**"The line chooses its waviness."** Let an edge line (fcc, Burgers vector $b$, tension $\Gamma=\alpha\mu b^2$) bow by $w$ over segments $\zeta$. The model's energy per length is

$$e=\frac{\Gamma w^2}{4\zeta^2}-\frac{E_p(w)}{2\sqrt{\sqrt3\,b\,\zeta}},$$

where $E_p$ is the standard deviation of the solute energy change per repeat $\sqrt3\,b$ when the line shifts by $w$. Setting $\partial e/\partial\zeta=0$ gives

$$\zeta_c=\left(\frac{4\sqrt3\,\Gamma^2w^4b}{E_p^2}\right)^{1/3},\qquad e_{\min}=-\frac{3\Gamma w^2}{4\zeta_c^2}\propto-\left(\frac{E_p^4}{\Gamma w^2}\right)^{1/3}.$$

**"By dimensional analysis."** Elastic misfit coupling gives $E_p=\mu b^3\sqrt Q\,g(w/b)$, where

$$Q=P^2D,\quad P=\frac{1+\nu}{1-\nu},\quad D=\sum_n \frac{c_n\Delta V_n^2}{b^6}.$$

For a core shape fixed in units of $b$, the optimal $w_c/b$ maximises $g^2b/w$, so it is independent of $\mu,\alpha,Q$. The model barrier is $\Delta E_b=\sqrt2\,E_p\sqrt{\zeta_c/(\sqrt3 b)}-\Gamma w_c^2/(2\zeta_c)$. A sinusoidal landscape of period $2w_c$ has steepest slope $\pi\Delta E_b/(2w_c)=\tau_0b\zeta_c$. Hence

$$\tau_0=A_\tau\,\alpha^{-1/3}\mu Q^{2/3},\qquad \Delta E_b=A_E\,\alpha^{1/3}\mu b^3Q^{1/3}.$$

The assumed core coefficients $A_\tau=$ 0.01785 and $A_E=$ 1.5618 imply $w_c/b=$ 4.52.

**"Thermal activation then gives."** At $s=\tau/\tau_0$ the sinusoid's barrier is $\Delta E_b(\sqrt{1-s^2}-s\arccos s)$, which tends to $\tfrac{2\sqrt2}{3}\Delta E_b(1-s)^{3/2}$ as $s\to1$. The closed law replaces the prefactor by 1, matching $\Delta E_b$ at $s=0$. With $\dot\varepsilon=\dot\varepsilon_0e^{-\Delta E/kT}$,

$$\tau=\tau_0\left(1-y^{2/3}\right),\quad y=\frac{kT\Lambda}{\Delta E_b},\quad \Lambda=\ln\frac{\dot\varepsilon_0}{\dot\varepsilon},\quad 0\le y\le1.$$

**"Small and large."** Vary one parameter $X$, with $\tau_0\propto X^p$, $y\propto X^{-q}$ and $y=1$ at $X^*$. Then

$$\frac{\tau}{\tau_0}=1-\left(\frac{X^*}{X}\right)^{2q/3}\to\frac{2q}{3}\left(\frac{X}{X^*}-1\right)\quad(X\to X^*),$$

$$\frac{d\ln\tau}{d\ln X}=p+\frac{2q}{3}\,\frac{y^{2/3}}{1-y^{2/3}}.$$

The first form displays the leading correction as $y\to0$. The last column uses the model below at 300 K.

| $X$ | $p$ | $q$ | $X^*/X$ |
|---|---|---|---|
| $Q$ | 2/3 | 1/3 | 0.0578 |
| $\alpha$ | −1/3 | 1/3 | 0.0578 |
| $\mu$ | 1 | 1 | 0.387 |
| $T$ or $\Lambda$ | 0 | −1 | 2.59 |

For $\nu$, $P\to1+2\nu$ at small $\nu$ and $P\to3-8(\tfrac12-\nu)$ near $\tfrac12$.

At $y^{2/3}=3/5$ the exponent of $\alpha$ changes sign: a stiffer line lowers $\tau$ on the cold side and raises it on the hot side. There $\tau$ is locally linear in $Q$.

**"For CoCrNi."** Take instead a model equiatomic ternary fcc alloy with assumed, temperature-independent $\mu=$ 85 GPa, $\nu=$ 0.3, $b=$ 0.25 nm, $\alpha=$ 0.125, misfit volumes −0.3, 0.8 and −0.5 Å$^3$ relative to the alloy average, and $\dot\varepsilon_0=$ 10⁴ s$^{-1}$. The imposed rate is 10⁻³ s$^{-1}$. Then $\tau_0=$ 84.1 MPa, $\Delta E_b=$ 1.08 eV and $\zeta_c=$ 11.4 nm. These are resolved shear stresses:

| $T$ (K) | $y$ | closed law (MPa) | full sinusoid (MPa) |
|---|---|---|---|
| 77 | 0.0992 | 66.1 | 65.5 |
| 300 | 0.387 | 39.5 | 38.6 |
| 500 | 0.644 | 21.4 | 20.7 |

The line-tension crossover lies at 361 K, inside the range; the closed law reaches zero at 776 K, beyond it.

A line of half and one of twice the tension coefficient $\alpha=$ 0.125 are compared with the model's own in the closed law for $\tau$ against $T$, with the strain rate and all other alloy parameters held fixed. The stiffer line has the lower stress in the cold and the higher stress in the hot. The marked crossover at 361 K is for small changes of $\alpha$; for these larger changes the outer curves cross the middle one on either side of it.

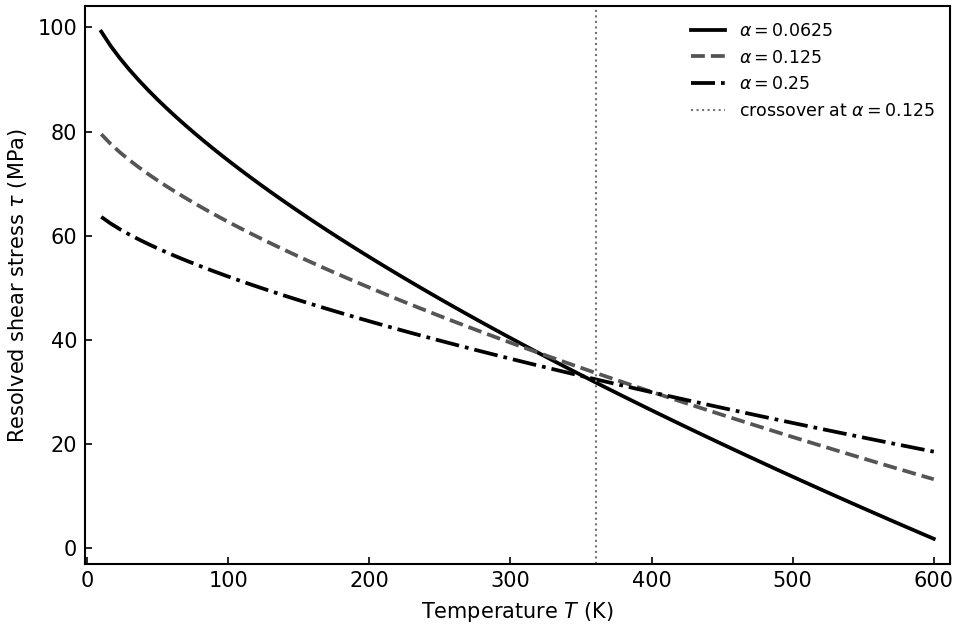

